# Prediction interval for the mean of the next $m$ normal readings

**Problem.** A boron implant is monitored by one sheet-resistance reading per monitor wafer. From $n$ past readings, construct an interval that will contain the mean of the next $m$ readings with probability $1-\alpha$. Prove the coverage, say what the probability refers to, and evaluate the interval for the next three wafers.

## Premises and conventions

1. The past readings $X_1,\dots,X_n$ and the future readings $Y_1,\dots,Y_m$ are $n+m$ mutually independent random variables.
2. Each of them is normal with the same mean $\mu$ and the same variance $\sigma^2>0$. Both parameters are unknown.
3. $n\ge 2$, $m\ge 1$ and $0<\alpha<1$. These numbers are fixed before the data are taken.

The statistics are

$$\bar X=\frac1n\sum_{i=1}^n X_i,\qquad S^2=\frac{1}{n-1}\sum_{i=1}^n (X_i-\bar X)^2,\qquad \bar Y=\frac1m\sum_{j=1}^m Y_j .$$

Capital letters are random variables; $\bar x$ and $s$ are the values that $\bar X$ and $S$ take in a given record. Write $\nu=n-1$, and let $t_{1-\alpha/2,\nu}$ be the number below which a Student variable with $\nu$ degrees of freedom falls with probability $1-\alpha/2$.

**Claim.** Over the joint sampling of past and future readings,

$$P\left(\left|\bar Y-\bar X\right|\le t_{1-\alpha/2,\,n-1}\,S\sqrt{\frac1m+\frac1n}\right)=1-\alpha .$$

## Step 1: distribution of the prediction error

Let $D=\bar Y-\bar X$. It is a linear combination of independent normal variables, so it is normal. Its mean is $\mu-\mu=0$. Since $\bar Y$ and $\bar X$ are functions of separate groups of independent variables, they are independent, and their variances add:

$$\operatorname{Var}D=\operatorname{Var}\bar Y+\operatorname{Var}\bar X=\frac{m\sigma^2}{m^2}+\frac{n\sigma^2}{n^2}=\sigma^2\left(\frac1m+\frac1n\right).$$

Hence

$$Z=\frac{\bar Y-\bar X}{\sigma\sqrt{1/m+1/n}}$$

is standard normal. The term $1/m$ comes from the scatter of the future mean, the term $1/n$ from the error of $\bar X$ as an estimate of $\mu$.

## Step 2: separating $\bar X$ from $S^2$

The unknown $\sigma$ must be replaced by $S$. This requires the distribution of $S^2$ and its independence of $D$.

Put $U_i=(X_i-\mu)/\sigma$, which are independent standard normal variables. Define

$$V_1=\frac{1}{\sqrt n}\sum_{i=1}^n U_i,\qquad V_k=\frac{U_1+\dots+U_{k-1}-(k-1)U_k}{\sqrt{k(k-1)}}\quad(k=2,\dots,n).$$

The coefficient rows of this transformation are orthonormal:

- Row 1 has squared length $n\cdot\frac1n=1$. Row $k\ge2$ has squared length $\dfrac{(k-1)+(k-1)^2}{k(k-1)}=1$.
- The entries of row $k\ge2$ sum to zero, so the row is orthogonal to row 1, whose entries are all equal.
- For $2\le k<l$, row $l$ is constant over the first $k$ positions, where all nonzero entries of row $k$ lie. Since those entries sum to zero, the rows are orthogonal.

The joint density of the $U_i$ is $(2\pi)^{-n/2}\exp(-\frac12\sum U_i^2)$. An orthogonal transformation preserves the sum of squares and has a Jacobian of absolute value 1. The joint density of the $V_k$ therefore has the same form, so $V_1,\dots,V_n$ are independent standard normal variables.

Now $V_1=\sqrt n\,\bar U$, where $\bar U=(\bar X-\mu)/\sigma$. Therefore

$$\sum_{k=2}^n V_k^2=\sum_{i=1}^n U_i^2-n\bar U^2=\sum_{i=1}^n(U_i-\bar U)^2=\frac{(n-1)S^2}{\sigma^2}.$$

Call this quantity $W$. It depends on $V_2,\dots,V_n$, while $\bar X$ depends on $V_1$. Thus $\bar X$ and $S^2$ are independent. The future readings are independent of all past readings, so $\bar Y$, $\bar X$ and $S^2$ are mutually independent. It follows that $Z$ and $W$ are independent.

## Step 3: density of $W$

$W$ is a sum of $\nu=n-1$ squares of independent standard normal variables. For $p\ge0$, one such square has the Laplace transform

$$E\,e^{-pV^2}=\int_{-\infty}^{\infty}\frac{e^{-(1+2p)v^2/2}}{\sqrt{2\pi}}\,dv=(1+2p)^{-1/2}.$$

By independence the transforms multiply, which gives $E\,e^{-pW}=(1+2p)^{-\nu/2}$. The density

$$g(w)=\frac{w^{\nu/2-1}e^{-w/2}}{2^{\nu/2}\,\Gamma(\nu/2)},\qquad w>0,$$

has the same transform, because

$$\int_0^\infty e^{-pw}g(w)\,dw=\frac{1}{2^{\nu/2}\Gamma(\nu/2)}\,\Gamma(\nu/2)\left(\frac{2}{1+2p}\right)^{\nu/2}=(1+2p)^{-\nu/2}.$$

A distribution on the non-negative numbers is determined by its Laplace transform. Hence $g$ is the density of $W$, the chi-square density with $\nu$ degrees of freedom.

## Step 4: the ratio free of $\sigma$

Form

$$T=\frac{Z}{\sqrt{W/\nu}}=\frac{(\bar Y-\bar X)\big/\left(\sigma\sqrt{1/m+1/n}\right)}{S/\sigma}=\frac{\bar Y-\bar X}{S\sqrt{1/m+1/n}} .$$

The unknown $\sigma$ has cancelled. Given $W=w$, independence leaves $Z$ standard normal, so $T$ is normal with mean zero and variance $\nu/w$. Averaging its conditional density over $w$ gives

$$f(t)=\int_0^\infty \sqrt{\frac{w}{2\pi\nu}}\;e^{-t^2w/(2\nu)}\,g(w)\,dw
=\frac{1}{\sqrt{2\pi\nu}\,2^{\nu/2}\Gamma(\nu/2)}\int_0^\infty w^{(\nu+1)/2-1}e^{-\frac w2\left(1+t^2/\nu\right)}dw .$$

The last integral is $\Gamma\!\left(\frac{\nu+1}{2}\right)\left(\dfrac{2}{1+t^2/\nu}\right)^{(\nu+1)/2}$. The powers of 2 cancel, and

$$f(t)=\frac{\Gamma\!\left(\frac{\nu+1}{2}\right)}{\sqrt{\pi\nu}\,\Gamma\!\left(\frac{\nu}{2}\right)}\left(1+\frac{t^2}{\nu}\right)^{-(\nu+1)/2}.$$

This is the Student density with $\nu=n-1$ degrees of freedom. It contains neither $\mu$ nor $\sigma$.

## Step 5: inversion

Write $q=t_{1-\alpha/2,\,n-1}$. The density $f$ is positive everywhere, so this quantile is unique. Since $f$ is even, each of the tails $T<-q$ and $T>q$ has probability $\alpha/2$, and therefore $P(-q\le T\le q)=1-\alpha$.

With probability one $S>0$. Multiplying the inequality by the positive quantity $S\sqrt{1/m+1/n}$ and adding $\bar X$ gives an equivalent event:

$$P\left(\bar X-qS\sqrt{\frac1m+\frac1n}\;\le\;\bar Y\;\le\;\bar X+qS\sqrt{\frac1m+\frac1n}\right)=1-\alpha .$$

This proves the claim. For an observed record, the prediction interval is

$$\boxed{\;\bar x\pm t_{1-\alpha/2,\,n-1}\;s\,\sqrt{\frac1m+\frac1n}\;}$$

## Step 6: what the probability refers to

The probability $1-\alpha$ belongs to the procedure, in which the past record and the future readings are both random. To see the difference from a probability for one fixed record, hold $\bar X=\bar x$ and $S=s$, and let $r=q\,s\sqrt{1/m+1/n}$. Then $\bar Y$ is still normal with mean $\mu$ and variance $\sigma^2/m$, so the conditional coverage is

$$C(\bar x,s)=\Phi\!\left(\frac{\sqrt m\,(\bar x+r-\mu)}{\sigma}\right)-\Phi\!\left(\frac{\sqrt m\,(\bar x-r-\mu)}{\sigma}\right),$$

where $\Phi$ is the standard normal distribution function. This depends on the record and on the unknown parameters. For example, it tends to zero when $s\to0$ at fixed $\bar x$. By the law of total probability and Step 5, its average over past records is

$$E\,C(\bar X,S)=1-\alpha .$$

How does the coverage for one fixed record depend on its values $\bar x$ and $s$? The plot shows $C$ against $s/\sigma$ for three distances of $\bar x$ from $\mu$, with $n$ = 9, $m$ = 3 and $\alpha$ = 0.05 held fixed. Each curve rises from zero and crosses the level $1-\alpha$, and the farther $\bar x$ lies from $\mu$, the larger $s$ must be to reach that level.

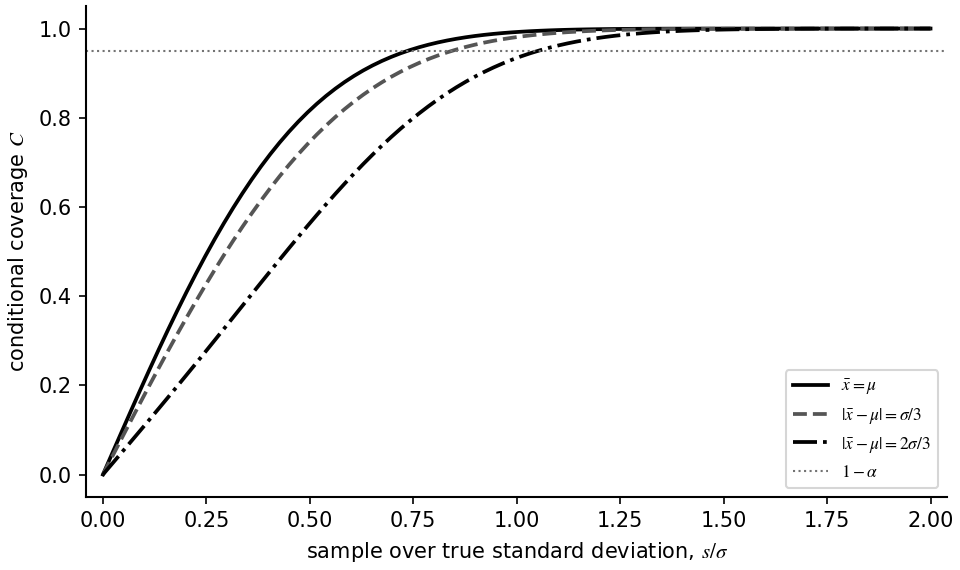

The interval also concerns the mean $\bar Y$ of the $m$ readings; the claim does not assert that each of the $m$ readings lies inside it.

## Numerical illustration: the next three monitor wafers

The record consists of $n$ = 9 readings of boron implant sheet resistance, in ohms per square (Ω/sq), one per wafer:

| Wafer | Reading (Ω/sq) |
|---|---|
| 1 | 251.2 |
| 2 | 248.7 |
| 3 | 250.4 |
| 4 | 249.1 |
| 5 | 252.3 |
| 6 | 250.9 |
| 7 | 247.8 |
| 8 | 249.6 |
| 9 | 250.8 |

The mean of the next $m$ = 3 readings is to be predicted with $\alpha$ = 0.05. Premises 1 and 2 are assumed for these wafers, so the result is that of the normal model.

**Mean and standard deviation.** The definitions give $\bar x$ = 250.09 Ω/sq. The sum of squared deviations is 15.77 (Ω/sq)². Division by $\nu=8$ and a square root give $s$ = 1.404 Ω/sq.

**Quantile.** Substitute $t=\sqrt\nu\,u/\sqrt{1-u^2}$ in the Student density. Then $1+t^2/\nu=1/(1-u^2)$ and $dt=\sqrt\nu\,(1-u^2)^{-3/2}du$, so that

$$P(|T|\le q)=\frac{2\,\Gamma\!\left(\frac{\nu+1}{2}\right)}{\sqrt\pi\,\Gamma\!\left(\frac\nu2\right)}\int_0^{u_q}(1-u^2)^{(\nu-2)/2}du,\qquad u_q=\frac{q}{\sqrt{\nu+q^2}} .$$

For $\nu=8$ the prefactor is $35/16$ and the integrand is $(1-u^2)^3$. The condition for the quantile becomes

$$\frac{35}{16}\left(u_q-u_q^3+\frac{3u_q^5}{5}-\frac{u_q^7}{7}\right)=1-\alpha .$$

Its root between 0 and 1 is $u_q$ = 0.6319, and $q=\sqrt8\,u_q/\sqrt{1-u_q^2}$ = 2.306.

**Interval.** The sampling factor is

$$\sqrt{\frac1m+\frac1n}=\sqrt{\frac13+\frac19}=\frac23 .$$

The half-width is the product of $q$, $s$ and this factor, which is 2.16 Ω/sq. The 95 % prediction interval for the mean sheet resistance of the next three monitor wafers therefore runs from **247.93 Ω/sq to 252.25 Ω/sq**.